# Sidewall angle and lift-off undercut from absorption

**Student:** A mask edge is a vertical boundary between light and dark. Why should the resist edge below it lean at all?

**Lecturer:** Because the dose has two gradients, one across the mask edge and one down into the film. Let $x$ run along the substrate, across the edge, and let $z$ run downward from the top surface, so the film of thickness $D$ occupies $0\le z\le D$. Nothing varies along the line. The dose is taken as

$$E(x,z)=E_0(x)\,e^{-\alpha z},$$

where $\alpha>0$ is the absorption coefficient for natural exponentials, the same everywhere and throughout the exposure. The dark side is at the left, so $E_0$ rises with $x$. I write

$$S(x)=\frac{d\ln E_0}{dx}>0$$

and take $S$ to be continuous. An edge with its dark side at the right is the mirror image, and there $|S|$ takes the place of $S$.

**Student:** And development?

**Lecturer:** There is a sharp threshold dose $E_{th}$. In positive tone, resist with $E>E_{th}$ dissolves and the rest stays. In image reversal, a bake makes resist with $E>E_{th}$ insoluble, and a flood exposure then makes all the rest soluble. The resist that stays is then the part with $E>E_{th}$. The claim is that the edge meets the substrate plane at an acute angle $\theta$ with

$$\boxed{\tan\theta=\frac{|d\ln E_0/dx|}{\alpha}}$$

The angle measured inside the resist is $\theta$ in positive tone and $180^\circ-\theta$ in image reversal. The slope of $\ln E_0$ is taken at the edge point whose angle is wanted.

## First derivation: geometry of the dose

**Student:** Start with the threshold, then. Where is the edge?

**Lecturer:** It is the zero contour of

$$\Phi(x,z)=\ln\frac{E(x,z)}{E_{th}}=\ln\frac{E_0(x)}{E_{th}}-\alpha z .$$

Its gradient, with components in the order $(x,z)$, is

$$\nabla\Phi=(S,\,-\alpha).$$

This vector is nowhere zero, so by the implicit function theorem the contour is a smooth curve, and the gradient is normal to it. A tangent is therefore

$$\mathbf t=(\alpha,\,S),\qquad \mathbf t\cdot\nabla\Phi=\alpha S-S\alpha=0 .$$

The tangent advances $\alpha$ along the substrate while it descends by $S$. Hence $\tan\theta=S/\alpha$.

**Student:** That gives a tilt, but a tilt has two sides. How do you know which tone gets the overhang?

**Lecturer:** Stand at the foot of the edge, on the substrate. Since $z$ points down, the direction up the edge is $-\mathbf t=(-\alpha,-S)$, which leans to the left.

In positive tone the resist lies where $\Phi<0$, to the left of the foot. The direction along the substrate into the resist is $(-1,0)$, and the angle $\beta_+$ between the two directions obeys

$$\cos\beta_+=\frac{(-1,0)\cdot(-\alpha,-S)}{\sqrt{\alpha^2+S^2}}=\frac{\alpha}{\sqrt{\alpha^2+S^2}}=\cos\theta .$$

So $\beta_+=\theta$, and the line is wider at its foot than at its top.

In image reversal the resist lies to the right. The direction into it is $(1,0)$, which changes the sign:

$$\cos\beta_-=-\frac{\alpha}{\sqrt{\alpha^2+S^2}}=\cos(180^\circ-\theta).$$

So $\beta_-=180^\circ-\theta$. The top of the line reaches out beyond its foot, which is the undercut.

**Student:** The developer comes from above. How does it get underneath an overhang?

**Lecturer:** From the side. At any depth, the soluble resist of the reversed tone extends leftward from the edge into the dark region. There the whole column is soluble, and it opens to the top surface. In positive tone, the soluble resist above any edge point is connected straight up to the surface. Both soluble regions can be reached, so the contour is the developed edge.

## Second derivation: the moving developer front

**Student:** You put the threshold in by hand, so of course a dose contour came out. Can you get the angle from dissolution itself?

**Lecturer:** Yes. Drop the threshold and use a dissolution rate that varies smoothly with dose. For positive tone take

$$r=r_0\left(\frac{E}{E_{th}}\right)^n ,$$

where $n>0$ sets the contrast and $r_0$ is the rate at $E=E_{th}$. Let each column dissolve straight down, with its front at depth $Z(x,t)$ and $Z(x,0)=0$. Then

$$\frac{\partial Z}{\partial t}=r_0\left(\frac{E_0(x)}{E_{th}}\right)^n e^{-n\alpha Z}.$$

Separating the variables and integrating from the surface gives

$$e^{n\alpha Z}-1=n\alpha r_0t\left(\frac{E_0(x)}{E_{th}}\right)^n .$$

Now differentiate with respect to $x$ at fixed time. The right side is multiplied by $nS$, and it equals $e^{n\alpha Z}-1$, so

$$n\alpha e^{n\alpha Z}\frac{\partial Z}{\partial x}=nS\left(e^{n\alpha Z}-1\right),
\qquad
\frac{\partial Z}{\partial x}=\frac{S}{\alpha}\left(1-e^{-n\alpha Z}\right).$$

**Student:** The bracket is not one. And where did the development time go?

**Lecturer:** Both questions are settled by raising the contrast at a fixed time $t>0$. The integrated equation gives

$$Z=\frac{1}{n\alpha}\ln\!\left[1+n\alpha r_0t\left(\frac{E_0}{E_{th}}\right)^n\right]
\;\longrightarrow\;\frac{1}{\alpha}\ln\frac{E_0}{E_{th}}
\qquad(n\to\infty)$$

in a column with $E_0>E_{th}$, as long as this depth lies within the film. The time has dropped out. The limiting depth is positive, so $e^{-n\alpha Z}\to0$ and

$$\frac{\partial Z}{\partial x}\to\frac{S}{\alpha}=\tan\theta .$$

The front descends to the right and the remaining resist lies below it and to the left, so the angle inside the resist is $\theta$.

**Student:** Columns that dissolve straight down can never carve an undercut. Your second route covers half the claim.

**Lecturer:** The reversed tone needs its own front, which moves sideways. The rate now falls with dose:

$$r=r_0\left(\frac{E_{th}}{E}\right)^n .$$

Suppose the developer has opened the dark region as far as a vertical plane $x=-L$, where $E_0(-L)<E_{th}$, and start the clock there for all depths. Each thin layer then dissolves toward larger $x$, with its front at $X(z,t)$. Integrating $dt=dx'/r$ from the plane to the front gives

$$r_0t=\int_{-L}^{X}\left(\frac{E_0(x')e^{-\alpha z}}{E_{th}}\right)^n dx' .$$

Differentiate with respect to $z$ at fixed $t$. The upper limit contributes the integrand at $X$ times $\partial X/\partial z$, and the exponential contributes $-n\alpha$ times the integral. Their sum is zero, so

$$\frac{\partial X}{\partial z}=n\alpha\int_{-L}^{X}\left(\frac{E_0(x')}{E_0(X)}\right)^n dx' .$$

**Student:** That depends on the whole dose profile, not on the slope at the edge.

**Lecturer:** At finite contrast it does. Substitute $u=n\,[\ln E_0(X)-\ln E_0(x')]$, for which $du=-nS(x')\,dx'$:

$$\frac{\partial X}{\partial z}=\alpha\int_0^{u_L}\frac{e^{-u}}{S(x'(u))}\,du,
\qquad u_L=n\ln\frac{E_0(X)}{E_0(-L)} .$$

As $n\to\infty$ the upper limit goes to infinity, and at each fixed $u$ the point $x'(u)$ moves to $X$. Since $S$ is continuous and positive, $1/S$ is bounded on the closed interval concerned. Dominated convergence then gives

$$\frac{\partial X}{\partial z}\to\frac{\alpha}{S(X)}\int_0^\infty e^{-u}\,du=\frac{\alpha}{S(X)}=\cot\theta .$$

**Student:** And $X$ itself? It could drift as you change $n$.

**Lecturer:** It converges to the point where $E=E_{th}$. If the front stayed short of that point by a fixed distance, the integrand for $r_0t$ would be a number below one raised to the power $n$, and the integral would vanish. If the front stayed beyond it by a fixed distance, the integral would diverge. Neither fits a fixed positive $t$. The bound on $1/S$ holds on an interval around the limiting point, so the limit of the slope is unaffected.

The front moves to the right as depth increases, and the resist that stays is to its right. The angle inside the resist is therefore $180^\circ-\theta$, now obtained from dissolution rates.

## A lift-off film in contact printing

**Student:** Put numbers on it. My film is 5 µm thick and the mask is in contact.

**Lecturer:** I need a model for the dose at the mask edge. Assume

$$E_0(x)=\frac{E_m}{1+e^{-x/w}},$$

with $E_m$ the dose far inside the open area and an assumed edge width $w$ of 0.5 µm. The dose is half of $E_m$ at $x=0$. Assume also $\alpha$ = 0.25 µm⁻¹ and a threshold ratio $\rho=E_{th}/E_m$ of 0.15. The angles and lengths that follow belong to this model.

Differentiating the logarithm gives $S=(1-E_0/E_m)/w$. On the edge, $E_0/E_m=\rho e^{\alpha z}$, so

$$\tan\theta(z)=\frac{1-\rho e^{\alpha z}}{\alpha w},\qquad
x_e(z)=w\ln\frac{\rho e^{\alpha z}}{1-\rho e^{\alpha z}} .$$

| Depth $z$ (µm) | Edge $x_e$ (µm) | $\theta$ (degrees) | Angle inside reversed resist (degrees) |
|---|---|---|---|
| 0 | −0.867 | 81.6 | 98.37 |
| 2.50 | −0.472 | 80.1 | 99.85 |
| 5 | 0.0471 | 75.3 | 104.7 |

**Student:** The angle changes with depth. So which one is "the" sidewall angle?

**Lecturer:** The angle at the substrate is the one in the last row. The edge is straight if $S$ is constant, which means an exponential $E_0$. Here $S$ falls as $x$ increases, so the edge becomes less steep toward the substrate.

For lift-off, the useful length is the horizontal distance from the top edge to the foot:

$$U=x_e(D)-x_e(0)=\int_0^D\cot\theta\,dz
=w\left[\alpha D+\ln\frac{1-\rho}{1-\rho e^{\alpha D}}\right].$$

In the model $U$ is 0.914 µm. If metal arrives straight down and stays where it lands, the overhang shades a strip of this width, and the metal on the substrate ends a distance $U$ short of the resist foot.

**Student:** Then I raise the exposure dose to get more undercut.

**Lecturer:** That goes the wrong way. At fixed $E_{th}$, a larger $E_m$ lowers $\rho$, and

$$\frac{dU}{d\rho}=w\left[\frac{e^{\alpha D}}{1-\rho e^{\alpha D}}-\frac{1}{1-\rho}\right]>0,$$

because the first fraction has the larger numerator and the smaller denominator. Doubling $E_m$ reduces $U$ to 0.738 µm.

**Student:** So I lower the dose as far as I like?

**Lecturer:** No. The foot exists if $\rho e^{\alpha D}<1$. If $E_me^{-\alpha D}$ falls below $E_{th}$, the bottom layer is soluble everywhere in the reversed tone, and the line loses its hold on the substrate. In the model $\rho e^{\alpha D}$ is 0.524, so the line is anchored.

The undercut $U$ is plotted against the threshold ratio $\rho$, with $D$ = 5 µm, $w$ = 0.5 µm and $\alpha$ = 0.25 µm⁻¹ held fixed; the vertical lines mark the model and the same film with $E_m$ doubled. A lower dose moves the film to the right, where $U$ grows ever more steeply as $\rho$ approaches $e^{-\alpha D}$ = 0.287, the value at which the foot is lost.

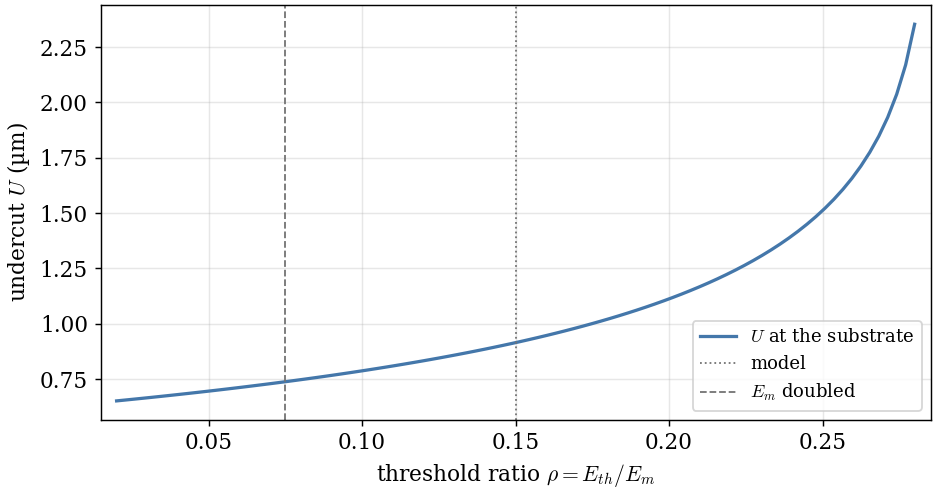

**Student:** And if my developer has a modest contrast?

**Lecturer:** Use the sideways front before taking the limit. Take an assumed $n$ of 5 and an assumed starting plane with $L$ = 3 µm. When the front passes the same foot point, its acute angle is 77.3 degrees, against 75.3 degrees for the sharp threshold. It is steeper because the integral over $u$ samples points to the left of the foot, where $S$ is larger, and because it stops at a finite $u_L$. Both make $\partial X/\partial z$ smaller.

## What each route assumes

**Student:** Then tell me what I have to grant in each case.

**Lecturer:** Both routes share these premises:

- The dose is a product $E_0(x)e^{-\alpha z}$. The lateral image is therefore the same at every depth, and no reflected wave is added.
- The coefficient $\alpha$ is constant in space and during exposure.
- $\ln E_0$ has a continuous, nonzero slope in the region used.
- In image reversal, the bake and flood exposure leave solubility a function of the first dose $E$ alone.

The geometric route adds two:

- Solubility switches at a single dose $E_{th}$.
- Development removes all soluble resist that the developer can reach, and none of the rest.

The front route replaces those two by the following:

- The rate is a power of the dose, rising in positive tone and falling in image reversal, and the angle is the limit $n\to\infty$ at fixed time.
- In positive tone, columns dissolve vertically and independently.
- In image reversal, layers dissolve horizontally and independently, from a plane in the dark region that is opened at one time for all depths.

**Student:** So the first route assumes no direction of dissolution, provided the developer can reach the soluble resist, and the second needs no threshold at the start.

**Lecturer:** Yes. The first takes the edge from the direction of the dose gradient. The second takes it from arrival times, and the threshold contour emerges as the limit. Both give $\tan\theta=|d\ln E_0/dx|/\alpha$, with $\theta$ inside the positive resist and $180^\circ-\theta$ inside the reversed one.